CLOSED-SHELL LIMIT OF THE NON-COLLINEAR KERNEL: SINGLETS AND THREEFOLD TRIPLETS

STATEMENT

Let φ_i be occupied and φ_a virtual two-component Kohn–Sham spinors of a closed-shell system, and let σ_k (k = x, y, z) be the Pauli matrices. Define the transition densities

dn_ia = φ_i† φ_a,  dm_k,ia = φ_i† σ_k φ_a.

At vanishing magnetization, m = 0, the coupling matrix of adiabatic linear response is

K(ia,jb) = ∫∫ dn_ia*(r) [1/r₁₂ + f_nn(r,r′)] dn_jb(r′) dr dr′
 + Σ_k ∫∫ dm_k,ia*(r) f_mm(r,r′) dm_k,jb(r′) dr dr′,  (1)

with r₁₂ = |r − r′| and

f_nn = (f_↑↑ + f_↑↓)/2,  f_mm = (f_↑↑ − f_↑↓)/2,  f_nm = 0.  (2)

As spin-orbit coupling goes to zero, the excitation energies ω tend to the roots of two problems in the spatial orbitals alone:

[Δ² + 2 Δ^½ K_S Δ^½] W = ω² W,  K_S(ia,jb) = 2 (ia| 1/r₁₂ + f_nn |jb)  (singlets),  (3)
[Δ² + 2 Δ^½ K_T Δ^½] W = ω² W,  K_T(ia,jb) = 2 (ia| f_mm |jb)  (triplets).  (4)

Here Δ is the diagonal matrix of the orbital energy differences ε_a − ε_i. Each root of (4) occurs three times, once for each component of m. A collinear kernel along z retains f_mm for the z component alone. It leaves the x and y components at the bare differences ε_a − ε_i and so splits the triplets.

PREMISES AND CONVENTIONS

Hartree atomic units are used. The spin densities n_↑ and n_↓ give n = n_↑ + n_↓ and m_z = n_↑ − n_↓. For real spatial orbitals, (ia|F|jb) = ∫∫ φ_i(r)φ_a(r) F(r,r′) φ_j(r′)φ_b(r′) dr dr′. The premises are:

(a) The exchange-correlation energy E_xc[n,m] is a real functional of n and the vector field m. It is adiabatic and twice differentiable at m = 0.
(b) E_xc is unchanged when m is turned by the same rotation R at every point. For m along z it equals the collinear functional E_xc[n_↑,n_↓], whose second derivatives are f_σσ′.
(c) The Kohn–Sham Hamiltonian is h_λ = h₀ + λ h_SO plus the self-consistent potential. The part h₀ is real and free of spin, and h_SO is invariant under time reversal. Every Kramers pair is either filled or empty.
(d) The orbital space is finite and a gap separates occupied from virtual levels. The self-consistent solution and the kernel integrals are continuous in λ at λ = 0.
(e) The matrices in square brackets in (3) and (4) are positive definite.

STEP 1. THE MAGNETIZATION VANISHES

Time reversal takes a spinor φ = (α, β) to φ̃ = (β*, −α*). Adding the two 2×2 density matrices gives

φφ† + φ̃φ̃† = (|α|² + |β|²) 1.

The trace of σ_k times the unit matrix is zero, so each filled pair contributes nothing to m. Hence m = 0 for a closed shell, also at λ ≠ 0. Step 2 shows that the exchange-correlation magnetic field is then zero, which makes this solution self-consistent.

STEP 2. THE KERNEL AT m = 0

Let b_k(r) = δE_xc/δm_k(r) at m = 0. By (b), b is a vector that every global rotation leaves unchanged. A half turn about z reverses b_x and b_y, and a half turn about x reverses b_z. All three components are therefore zero. This holds for every n, so the derivative of b_k with respect to n is zero as well: f_nm = 0.

Let g_kl(r,r′) = δ²E_xc/δm_k(r)δm_l(r′) at m = 0. Rotation invariance requires R g Rᵀ = g. The half turn about z reverses the sign of g_xz, g_zx, g_yz and g_zy, so these vanish. The half turn about x does the same to g_xy and g_yx. A third of a turn about the direction (1,1,1) permutes x, y and z cyclically, so g_xx = g_yy = g_zz. Therefore

g_kl(r,r′) = δ_kl f_mm(r,r′).  (5)

The common value follows from m along z. With n_↑ = (n + m_z)/2 and n_↓ = (n − m_z)/2, the chain rule gives

δ/δn = (δ/δn_↑ + δ/δn_↓)/2,  δ/δm_z = (δ/δn_↑ − δ/δn_↓)/2.

Applying each operator twice yields

f_nn = (f_↑↑ + f_↑↓ + f_↓↑ + f_↓↓)/4,  f_mm = (f_↑↑ − f_↑↓ − f_↓↑ + f_↓↓)/4.

The half turn about x exchanges n_↑ and n_↓. At m = 0 this gives f_↑↑ = f_↓↓ and f_↑↓ = f_↓↑, and (2) follows.

STEP 3. RESPONSE EQUATIONS FOR SPINORS

Write σ₀ = 1 and let μ run over 0, x, y, z. The densities ρ_μ = Σ_i φ_i† σ_μ φ_i are then n and the components of m. Let F₀ = 1/r₁₂ + f_nn and F_x = F_y = F_z = f_mm. By Step 2, the induced potential is δv = Σ_μ σ_μ δv_μ with δv_μ = ∫ F_μ δρ_μ dr′, without cross terms.

In a free oscillation at real frequency ω, take out the stationary phase of each spinor and set

δφ_i = Σ_a [X_ia e^(−iωt) + Y_ia* e^(iωt)] φ_a.

Mixing among occupied spinors leaves the occupied space, and so δρ_μ, unchanged. With ρ_μ,ia = φ_i† σ_μ φ_a, the part of δρ_μ that varies as e^(−iωt) is

δρ_μ = Σ_jb [ρ_μ,jb X_jb + ρ_μ,jb* Y_jb].  (6)

The linearized Kohn–Sham equation, projected on φ_a, gives for the two frequency parts

ω X_ia = (ε_a − ε_i) X_ia + ⟨a|δv|i⟩,
−ω Y_ia = (ε_a − ε_i) Y_ia + ⟨i|δv|a⟩.  (7)

The second line is the complex conjugate of the e^(iωt) part, with δv(t) Hermitian. Since ⟨a|δv|i⟩ = Σ_μ ∫ ρ_μ,ia* δv_μ dr, inserting (6) makes the factor of X_jb in the first line

Σ_μ ∫∫ ρ_μ,ia* F_μ ρ_μ,jb dr dr′,

which is (1). The factor of Y_jb is the same expression with ρ_μ,jb replaced by its conjugate.

STEP 4. SEPARATION AT ZERO SPIN-ORBIT COUPLING

At λ = 0 the spinors are products of real spatial orbitals and spin functions, φ_i χ_σ and φ_a χ_τ. From here on i and a label spatial orbitals. Each pair (i,a) has four spin transitions. Collect their amplitudes in 2×2 matrices,

(X_ia)_τσ = X(iσ→aτ),  (y_ia)_στ = Y(iσ→aτ).

The order of the indices in y is the reverse of that in X. Since ρ_μ = φ_iφ_a (σ_μ)_στ for the transition iσ→aτ, equation (6) becomes

δρ_μ = Σ_ia φ_iφ_a Tr[σ_μ (X_ia + y_ia)],

and (7) becomes

(Δ_ia − ω) X_ia + Σ_μ σ_μ ∫ φ_iφ_a δv_μ dr = 0,
(Δ_ia + ω) y_ia + Σ_μ σ_μ ∫ φ_iφ_a δv_μ dr = 0.

Expand X_ia = Σ_μ X^μ_ia σ_μ/√2 and y_ia = Σ_μ y^μ_ia σ_μ/√2. The relation Tr(σ_μσ_ν) = 2δ_μν gives δρ_μ = √2 Σ_ia φ_iφ_a (X^μ_ia + y^μ_ia). Comparing the factors of σ_μ/√2 gives another √2. The four components decouple:

(Δ − ω) X^μ + K_μ (X^μ + y^μ) = 0,
(Δ + ω) y^μ + K_μ (X^μ + y^μ) = 0,  K_μ(ia,jb) = 2 (ia|F_μ|jb).  (8)

Let s = X^μ + y^μ and d = X^μ − y^μ. The sum and the difference of the two lines are

Δ s + 2K_μ s = ω d,  Δ d = ω s.

If s were zero, the second equation would give d = 0, so every nontrivial solution has s ≠ 0. Eliminating d = ωΔ⁻¹s and multiplying by Δ gives (Δ² + 2ΔK_μ)s = ω²s. With s = Δ^½ W and a factor Δ^(−½) from the left,

[Δ² + 2 Δ^½ K_μ Δ^½] W = ω² W.

For μ = 0 this is (3). For μ = x, y and z it is the same matrix problem (4) three times, because F_x = F_y = F_z. The threefold degeneracy is therefore exact under the stated premises.

In terms of the spin-resolved kernel, (2) turns the couplings into

K_S = (ia| 2/r₁₂ + f_↑↑ + f_↑↓ |jb),  K_T = (ia| f_↑↑ − f_↑↓ |jb).

These are the sum and the difference of the spin-conserving couplings (ia|1/r₁₂ + f_↑↑|jb) and (ia|1/r₁₂ + f_↑↓|jb), that is, the nonrelativistic singlet and triplet couplings.

STEP 5. THE SPIN OF THE SOLUTIONS

Let O(X) = Σ_τσ X_τσ c†_aτ c_iσ. The total spin operators satisfy [S_k, O(X)] = O([σ_k/2, X]). The closed-shell determinant |0⟩ obeys S_k|0⟩ = 0, so

S² O(X)|0⟩ = O(Σ_k [σ_k/2, [σ_k/2, X]])|0⟩.

For X = σ₀ the double commutator is zero, hence S(S+1) = 0. For X = σ_l it is 2σ_l, hence S = 1. The de-excitation operator Σ_στ y_στ c†_iσ c_aτ obeys the same commutation rule with y in place of X. The component μ = 0 is therefore the singlet, and x, y, z are the three components of a triplet.

STEP 6. THE LIMIT λ → 0

By the gap in (d), the occupied and virtual spaces have bases that are continuous in λ. In such bases the orbital energies in (7) are replaced by the occupied and virtual blocks of the Kohn–Sham matrix. This is a unitary change of basis and leaves the roots ω unchanged. The matrix of (7) is then continuous in λ, and so are the roots of its characteristic polynomial.

At λ = 0, the Hermitian matrix formed by the right-hand sides of (7) acts as Δ + 2K_μ on s and as Δ on d. Both are positive definite by (d) and (e). By continuity the full matrix stays positive definite for small λ, which keeps all ω real and nonzero. The positive roots therefore tend to those of (3) and to those of (4), the latter three times each.

STEP 7. THE COLLINEAR KERNEL

A kernel derived from E_xc[n,m_z] has F_z = f_mm but F_x = F_y = 0. The components μ = 0 and z still obey (3) and (4). For x and y, (8) reduces to ω = Δ_ia. The combinations σ_x ± iσ_y carry spin projection of magnitude 1 along z, and σ_z carries projection 0. The trace of the matrix in (4) differs from that of Δ² by 2 Σ_ia Δ_ia K_T(ia,ia). Whenever this sum is nonzero the two spectra differ, and at least one triplet is split.

ILLUSTRATION: 1s2s STATES OF A MODEL Li⁺ ION

The model has the ground configuration 1s² and keeps the single transition φ_1s → φ_2s at λ = 0. Its Kohn–Sham potential is taken as −ζ/r with an assumed effective charge ζ = 2.5. The functional is local exchange without correlation,

E_x = −(3/4)(6/π)^(1/3) ∫ [((n + |m|)/2)^(4/3) + ((n − |m|)/2)^(4/3)] dr.

It depends on |m| alone and satisfies (b). It contains no product of n_↑ and n_↓, so f_↑↓ = 0. Two derivatives at m = 0 give

f_nn = f_mm = −(1/6)(6/π)^(1/3) (n/2)^(−2/3) δ(r − r′).

The orbitals are

φ_1s = (ζ³/π)^½ e^(−ζr),  φ_2s = (ζ³/8π)^½ (1 − ζr/2) e^(−ζr/2).

Their energies −ζ²/2 and −ζ²/8 give Δ = 3ζ²/8.

Coulomb integral. With x = ζr, the radial transition density is p(x) = √2 x²(1 − x/2)e^(−3x/2). The amount inside radius x is q(x) = (√2/3) x³e^(−3x/2), as differentiation confirms. For spherical densities 1/r₁₂ averages to the inverse of the larger radius, and the two orderings of the radii contribute equally:

U = (1s2s|1/r₁₂|1s2s) = 2ζ ∫₀^∞ p q/x dx = (4ζ/3) ∫₀^∞ (x⁴ − x⁵/2) e^(−3x) dx
 = (4ζ/3)(4!/3⁵ − 5!/(2·3⁶)) = (2⁴/3⁶) ζ.

Exchange integral. Here n/2 = φ_1s², so K_T = −(1/3)(6/π)^(1/3) ∫ φ_1s^(2/3) φ_2s² dr. The integral equals

(ζ/(2π^(1/3))) ∫₀^∞ x²(1 − x/2)² e^(−5x/3) dx.

With a = 5/3, the radial integral is 2/a³ − 6/a⁴ + 6/a⁵ = 2·7·3³/5⁵. Hence

K_T = −(3²·7/5⁵)(6/π²)^(1/3) ζ,  K_S = 2U + K_T.

For one transition, (3) and (4) reduce to ω² = Δ² + 2ΔK. The model gives:

Orbital difference Δ: 63.78 eV
Singlet coupling K_S: 1.82 eV
Triplet coupling K_T: −1.16 eV
Singlet energy ω_S: 65.58 eV
Triplet energy ω_T, threefold: 62.60 eV
Singlet–triplet separation: 2.97 eV

Because f_nn = f_mm here, the exchange kernel cancels in the difference of squares, ω_S² − ω_T² = 4ΔU.

With the collinear kernel along z, the triplet component of projection 0 stays at 62.60 eV, while the other two move to Δ = 63.78 eV. The spurious splitting is 1.17 eV. The non-collinear kernel brings all three components to ω_T.

The plot below shows the triplet energies at ζ = 2.5 when F_z = f_mm is held fixed and the other two components are given a fraction η of it, F_x = F_y = η f_mm. The x and y components start at Δ for the collinear kernel (η = 0) and fall as η grows. They meet the z component only at η = 1, where the kernel is rotation invariant and the triplet is threefold degenerate.

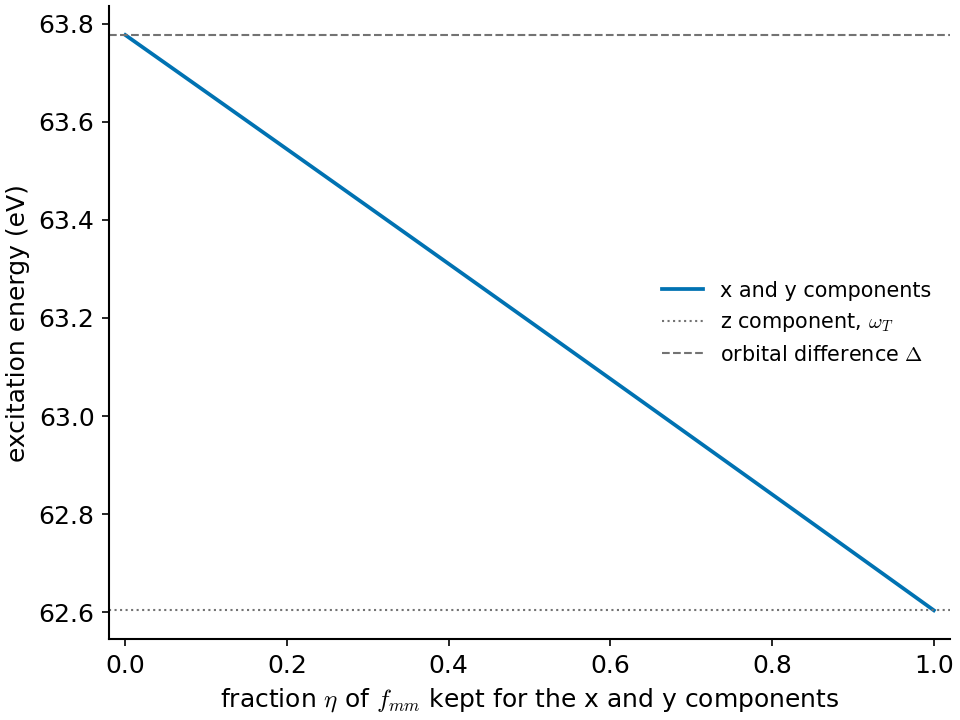

